## The exchange fluctuation theorem of Jarzynski and Wójcik

### Statement and premises

Let $A$ and $B$ be two systems with Hamiltonians $H_A,H_B$ and particle numbers $N_A,N_B$. These four operators commute with one another and act on a joint space of finite dimension. Inverse temperatures are $\beta_X=1/(k_BT_X)$ and chemical potentials are $\mu_X$, with $X=A,B$. Write

$$\Delta\beta=\beta_B-\beta_A,\qquad \Delta\alpha=\beta_B\mu_B-\beta_A\mu_A .$$

The premises are as follows.

1. **Initial state.** The systems start uncorrelated, each in a Gibbs state:
$$\rho_0=\frac1Z\,e^{-\beta_A(H_A-\mu_AN_A)}\,e^{-\beta_B(H_B-\mu_BN_B)} .$$
2. **Conservation.** During $0<t<\tau$ the Hamiltonian is $H(t)=H_0+\lambda(t)V$ with $H_0=H_A+H_B$. The coupling satisfies $[V,H_0]=0$ and $[V,N_0]=0$, where $N_0=N_A+N_B$. The propagator $U$ therefore commutes with $H_0$ and $N_0$.
3. **Time reversal.** There is an antiunitary operator $\Theta$ that commutes with $H_A,H_B,N_A,N_B$ and $V$, and the coupling is switched symmetrically, $\lambda(\tau-t)=\lambda(t)$.

The four observables are measured projectively at the start and at the end. The energy passed from $A$ to $B$ is the gain of $B$, $Q=E_B'-E_B$, and the number of particles passed is $N=N_B'-N_B$. Primes mark the second measurement. By premise 2, $A$ loses exactly $Q$ and $N$.

The theorem states that

$$P(Q,N)=e^{\Delta\beta\,Q-\Delta\alpha\,N}\,P(-Q,-N). \tag{1}$$

Where $P(-Q,-N)\neq0$ this is a statement about a ratio. If each system keeps its particles, $N=0$ in every run and (1) becomes

$$\frac{P(Q)}{P(-Q)}=e^{(\beta_B-\beta_A)Q}. \tag{2}$$

Both derivations use the following property of the propagator, which follows from premise 3. Divide $[0,\tau]$ into $n$ equal slices of length $\delta$ with midpoints $t_k$. Then $U$ is the limit $n\to\infty$ of

$$e^{-iH(t_n)\delta/\hbar}\cdots e^{-iH(t_1)\delta/\hbar}.$$

Conjugation by $\Theta$ changes $i$ to $-i$ and keeps the order of the factors. Taking the adjoint changes $i$ to $-i$ and reverses the order. Since $t_{n+1-k}=\tau-t_k$, the symmetric switching gives $H(t_{n+1-k})=H(t_k)$, so both operations yield the same product:

$$\Theta U\Theta^{-1}=U^\dagger . \tag{3}$$

### First derivation: pairing transitions

Choose an orthonormal basis $|j\rangle$ of joint eigenvectors of the four observables, with eigenvalues $E_A^j,E_B^j,N_A^j,N_B^j$. The initial state is diagonal in it, with probabilities

$$p_j=\frac1Z\exp\!\left[-\beta_A(E_A^j-\mu_AN_A^j)-\beta_B(E_B^j-\mu_BN_B^j)\right].$$

Let $T(j\to k)=|\langle k|U|j\rangle|^2$. Then

$$P(Q,N)=\sum_{j,k}{}^{(Q,N)}\,p_j\,T(j\to k), \tag{4}$$

where the superscript restricts the sum to pairs with $E_B^k-E_B^j=Q$ and $N_B^k-N_B^j=N$.

This expression does not depend on the basis chosen inside degenerate levels. All states of one joint level have the same $p_j$, and the sum of $T(j\to k)$ over the states of an initial level with projector $\Pi$ and a final level with projector $\Pi'$ is $\mathrm{Tr}(\Pi'U\Pi U^\dagger)$.

**Step 1: reversed transitions.** An antiunitary operator obeys $\langle\Theta x|\Theta y\rangle=\langle y|x\rangle$. Equation (3) also gives $U\Theta=\Theta U^\dagger$. Hence

$$\langle\Theta j|U|\Theta k\rangle=\langle\Theta j|\Theta U^\dagger k\rangle=\langle U^\dagger k|j\rangle=\langle k|U|j\rangle ,$$

and therefore

$$T(j\to k)=T(\Theta k\to\Theta j). \tag{5}$$

Because $\Theta$ commutes with the four observables, $|\Theta j\rangle$ has the same eigenvalues as $|j\rangle$. The vectors $|\Theta j\rangle$ form another joint eigenbasis.

**Step 2: initial weights.** If $T(j\to k)\neq0$, premise 2 requires $E_A^k-E_A^j=-Q$ and $N_A^k-N_A^j=-N$. The ratio of the weights is then

$$\frac{p_j}{p_k}=\exp\!\left[\beta_A(-Q+\mu_AN)+\beta_B(Q-\mu_BN)\right]=e^{\Delta\beta Q-\Delta\alpha N}. \tag{6}$$

It is the same for every allowed pair with the given $Q$ and $N$.

**Step 3: summation.** Inserting (5) and (6) into (4) gives

$$P(Q,N)=e^{\Delta\beta Q-\Delta\alpha N}\sum_{j,k}{}^{(Q,N)}\,p_k\,T(\Theta k\to\Theta j).$$

The transition $\Theta k\to\Theta j$ changes the energy of $B$ by $-Q$ and its particle number by $-N$. Its initial weight is $p_k$. The sum is thus expression (4) for $P(-Q,-N)$, written in the basis $|\Theta j\rangle$. This proves (1). $\blacksquare$

### Second derivation: counting fields

This route works with operators and traces. It finds a reflection symmetry of the generating function

$$G(u,v)=\sum_{Q,N}P(Q,N)\,e^{uQ+vN},\qquad u,v\ \text{real}.$$

**Step 1: trace formula.** Let $\Pi_\ell$ be the projectors on the joint levels. The probability of finding $\ell$ and then $\ell'$ is $\mathrm{Tr}(\Pi_{\ell'}U\Pi_\ell\rho_0\Pi_\ell U^\dagger)$. Put $C=uH_B+vN_B$. Multiplying each probability by $e^{uQ+vN}$ and summing over the levels replaces the projectors by exponentials of $C$. Since $\rho_0$ commutes with every $\Pi_\ell$,

$$G(u,v)=\mathrm{Tr}\!\left(U^\dagger e^{C}U\,e^{-C}\rho_0\right). \tag{7}$$

The two occurrences of $U$ belong to the forward and backward branches of a Keldysh contour, and $C$ carries the counting fields.

**Step 2: splitting the initial state.** Define

$$R=\frac1Z\,e^{-\beta_AH_0+\beta_A\mu_AN_0},\qquad X=-\Delta\beta\,H_B+\Delta\alpha\,N_B .$$

Collecting the coefficients of $H_A,H_B,N_A,N_B$ shows that $\rho_0=R\,e^{X}$. By premise 2, $R$ commutes with $U$, and it commutes with $H_B$ and $N_B$ as well. Equation (7) becomes

$$G(u,v)=\mathrm{Tr}\!\left(R\,U^\dagger e^{C}U\,e^{X-C}\right). \tag{8}$$

**Step 3: reflecting the fields.** Replace $u$ by $-\Delta\beta-u$ and $v$ by $\Delta\alpha-v$. This replaces $C$ by $X-C$, and $X-C$ by $C$. Cyclic invariance of the trace and the commutation of $R$ then give

$$G(-\Delta\beta-u,\,\Delta\alpha-v)=\mathrm{Tr}\!\left(R\,U^\dagger e^{X-C}U\,e^{C}\right)=\mathrm{Tr}\!\left(R\,U\,e^{C}U^\dagger e^{X-C}\right). \tag{9}$$

The right side is (8) with $U$ and $U^\dagger$ interchanged. It is the generating function $G_{U^\dagger}(u,v)$ of a process whose propagator is $U^\dagger$. Time reversal has not been used up to this point.

**Step 4: time reversal.** For an antiunitary operator, $\mathrm{Tr}(\Theta O\Theta^{-1})=(\mathrm{Tr}\,O)^*$. Take for $O$ the operator inside the trace in (8). Conjugation leaves $R$, $e^{C}$ and $e^{X-C}$ unchanged, because their exponents have real coefficients, and by (3) it interchanges $U$ and $U^\dagger$. The right side of (9) is therefore $G(u,v)^*$. Since $G$ is real by its definition,

$$G(u,v)=G(-\Delta\beta-u,\,\Delta\alpha-v). \tag{10}$$

**Step 5: return to probabilities.** Write the right side of (10) as a sum over $Q$ and $N$ and change the signs of both summation variables:

$$\sum_{Q,N}\left[P(Q,N)-e^{\Delta\beta Q-\Delta\alpha N}P(-Q,-N)\right]e^{uQ+vN}=0 .$$

This holds for all real $u$ and $v$. The sum is finite, and exponentials with distinct pairs $(Q,N)$ are linearly independent, so every bracket vanishes. This proves (1). $\blacksquare$

### Mean flows

Multiply (1) by $e^{-\Delta\beta Q+\Delta\alpha N}$ and sum over all outcomes:

$$\left\langle e^{-\Delta\beta Q+\Delta\alpha N}\right\rangle=1. \tag{11}$$

Jensen's inequality for the convex exponential then gives

$$\Delta\beta\,\langle Q\rangle-\Delta\alpha\,\langle N\rangle\ge0 .$$

With $N=0$ and $T_A>T_B$ this means $\langle Q\rangle\ge0$. The mean energy flow does not run from cold to hot, although (2) leaves a finite probability for single transfers in that direction.

### Two silicon spin qubits under a partial swap

Consider a model of two quantum dots in silicon, each holding one electron spin. Both spins have the same level splitting $\varepsilon$, and an exchange coupling $J$ acts for a time $\tau$:

$$H_X=\frac{\varepsilon}{2}\sigma_z^X,\qquad V=\frac J4\,\boldsymbol\sigma^A\!\cdot\boldsymbol\sigma^B .$$

Here $\lambda=1$ during the interaction. The effective temperature $T_X$ is defined by the initial populations, with excited-state probability

$$f_X=\frac{1}{1+e^{\beta_X\varepsilon}},$$

and the initial state has no coherence between the two levels.

The identity $\boldsymbol\sigma^A\!\cdot\boldsymbol\sigma^B=2S-1$, where $S$ exchanges the two spin states, shows that $V$ commutes with $H_0$. For $\Theta$ take complex conjugation in the product basis of $\sigma_z^A$ and $\sigma_z^B$. The matrices of $H_A$, $H_B$ and $V$ are real in this basis, so premise 3 holds. Spin reversal $\boldsymbol\sigma\to-\boldsymbol\sigma$ would not serve here, since it changes the sign of $H_A$ and $H_B$.

With $S^2=1$ the propagator is

$$U=e^{-iH_0\tau/\hbar}\,e^{i\theta/2}\left(\cos\theta-i\,S\sin\theta\right),\qquad \theta=\frac{J\tau}{2\hbar}.$$

An excitation present in one dot alone is found in the other dot with probability $p=\sin^2\theta$. The nonzero transfers have probabilities

$$P(\varepsilon)=p\,f_A(1-f_B),\qquad P(-\varepsilon)=p\,f_B(1-f_A). \tag{12}$$

Since $f_X/(1-f_X)=e^{-\beta_X\varepsilon}$, their ratio is $e^{(\beta_B-\beta_A)\varepsilon}$ for every $\theta$ with $p\ne0$, in agreement with (2). The mean transfer is $\langle Q\rangle=p\,\varepsilon(f_A-f_B)$.

Take an assumed splitting $\varepsilon=$ 0.1 meV and an assumed exchange coupling $J=$ 0.0002 meV. The effective temperatures are $T_A=$ 1 K and $T_B=$ 0.3 K, and the coupling lasts 5 ns. The model then gives:

| Quantity | Value |
|---|---|
| Swap angle $\theta$ | 0.760 |
| Exchange probability $p$ | 0.474 |
| Excited population $f_A$ | 0.239 |
| Excited population $f_B$ | 0.0205 |
| $P(\varepsilon)$, from hot to cold | 0.111 |
| $P(-\varepsilon)$, from cold to hot | 0.00739 |
| Ratio $P(\varepsilon)/P(-\varepsilon)$ | 15.0 |
| Mean transfer $\langle Q\rangle$ in meV | 0.0103 |

### An electron passed between two dots

The particle term in (1) appears when the dots exchange an electron. Let each dot have one spin-polarised orbital of energy $\varepsilon$. Its occupation is prepared at $T_X$ and $\mu_X$, after which the preparing reservoirs are disconnected. Tunnelling with real amplitude $t_c$ is described by

$$V=t_c\left(c_A^\dagger c_B+c_B^\dagger c_A\right).$$

It conserves $H_0$ and $N_0$, and complex conjugation in the occupation basis serves as $\Theta$. One transferred electron carries $N=1$ and $Q=\varepsilon$, so (1) gives

$$\frac{P(\varepsilon,1)}{P(-\varepsilon,-1)}=e^{\beta_B(\varepsilon-\mu_B)-\beta_A(\varepsilon-\mu_A)} .$$

The two directions are equally probable when the exponent vanishes, that is, at

$$\mu_A^*=\varepsilon-\frac{T_A}{T_B}(\varepsilon-\mu_B). \tag{13}$$

Measure energies from $\mu_B=0$, assume an orbital energy equal to the value of $\varepsilon$ used above, and keep the two temperatures. Then $\mu_A^*=$ −0.233 meV. At this potential the hotter dot has no preferred direction of transfer.

### When the coupling does not conserve $H_0$

Weakness of the coupling alone does not replace premise 2. Without particle exchange, keep $Q$ as the energy gained by $B$ and let $W$ be the change of $E_A+E_B$. Then $E_A$ changes by $W-Q$, and (6) becomes $p_j/p_k=e^{\Delta\beta Q+\beta_AW}$. Equation (5) still holds, so

$$P(Q,W)=e^{\Delta\beta Q+\beta_AW}P(-Q,-W).$$

Summing over $W$ yields

$$\frac{P(Q)}{P(-Q)}=\frac{e^{\Delta\beta Q}}{\left\langle e^{-\beta_AW}\right\rangle_Q}, \tag{14}$$

where the average is taken over runs with the given $Q$.

For the two spins, replace the exchange coupling by $V=g\,\sigma_x^A\sigma_x^B$. It swaps a single excitation with probability $s$, and it raises or lowers both spins together with probability $r$:

$$s=\sin^2\frac{g\tau}{\hbar},\qquad r=\frac{g^2}{g^2+\varepsilon^2}\,\sin^2\frac{\sqrt{g^2+\varepsilon^2}\,\tau}{\hbar}.$$

Both processes contribute to $Q=\pm\varepsilon$. With $\kappa=r/s$ the populations give

$$\frac{P(\varepsilon)}{P(-\varepsilon)}=e^{\Delta\beta\varepsilon}\,\frac{1+\kappa e^{\beta_A\varepsilon}}{1+\kappa e^{-\beta_A\varepsilon}}. \tag{15}$$

If $g\to0$ at fixed $\tau$, then $\kappa\to(\sin x/x)^2$ with $x=\varepsilon\tau/\hbar$. At $x=1$ and the temperatures above, the ratio is 40.0, whereas (2) would give 15.0. If instead $g\to0$ with $g\tau$ fixed and $s\neq0$, then $r\le g^2/(g^2+\varepsilon^2)\to0$ and (2) is recovered. In this model, weak coupling leads to the theorem when the interaction lasts long enough for the swap to dominate the double flip.

The limit $g\to0$ at fixed $\tau$ in (15) is plotted against $x=\varepsilon\tau/\hbar$, with $\varepsilon=$ 0.1 meV, $T_A=$ 1 K and $T_B=$ 0.3 K held fixed. For short interactions the ratio lies far above the value given by (2). It falls to that value wherever $x$ is a nonzero multiple of $\pi$, since the double flip then vanishes, and the maxima in between become lower as $x$ grows.

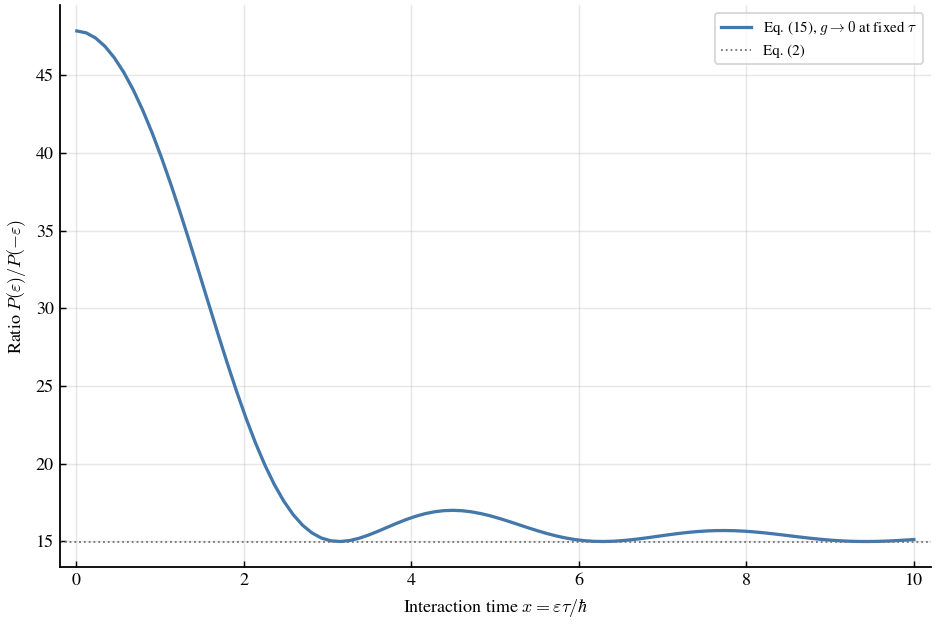

### What each route assumes

Both routes use the product of Gibbs states, the two projective measurements, conservation of $H_0$ and $N_0$, and time reversal as stated in premise 3. They use them differently.

**Pairing transitions.** Conservation fixes the weight ratio (6) of each allowed transition, and time reversal supplies its partner. The terms in (4) are non-negative and may be summed in any order. The argument therefore extends to countably many discrete levels, provided that $Z$ is finite. It also shows what changes when conservation fails, as in (14).

**Counting fields.** Conservation enters as the commutation of $R$ with $U$, and time reversal enters as a symmetry of one trace. Finite dimension guarantees that all traces exist and that the last step concerns a finite sum. 

Without premise 3, equation (9) still relates $U$ to $U^\dagger$. Setting $u=v=0$ in it gives $G(-\Delta\beta,\Delta\alpha)=1$, which is (11). The mean-flow inequality therefore does not require time reversal.

Relation (1) can fail without it. Let $A$ and $B$ each have three levels $0,\varepsilon,2\varepsilon$, and let $U$ act on joint states $|a,b\rangle$ as the cycle

$$|2,0\rangle\to|1,1\rangle\to|0,2\rangle\to|2,0\rangle ,$$

leaving all other product states unchanged. Energy is conserved. The first two steps have $Q=\varepsilon$ and the third has $Q=-2\varepsilon$. Thus $P(\varepsilon)>0$ while $P(-\varepsilon)=0$, which contradicts (2).

Two qubits with an energy-conserving coupling leave no room for such a cycle. Their states with one excitation form a two-dimensional block of $U$. The rows and columns of this unitary block are normalised, so its two off-diagonal elements have equal modulus. The transfer probabilities then have the form (12), and (2) follows for them from conservation and the Gibbs populations without premise 3.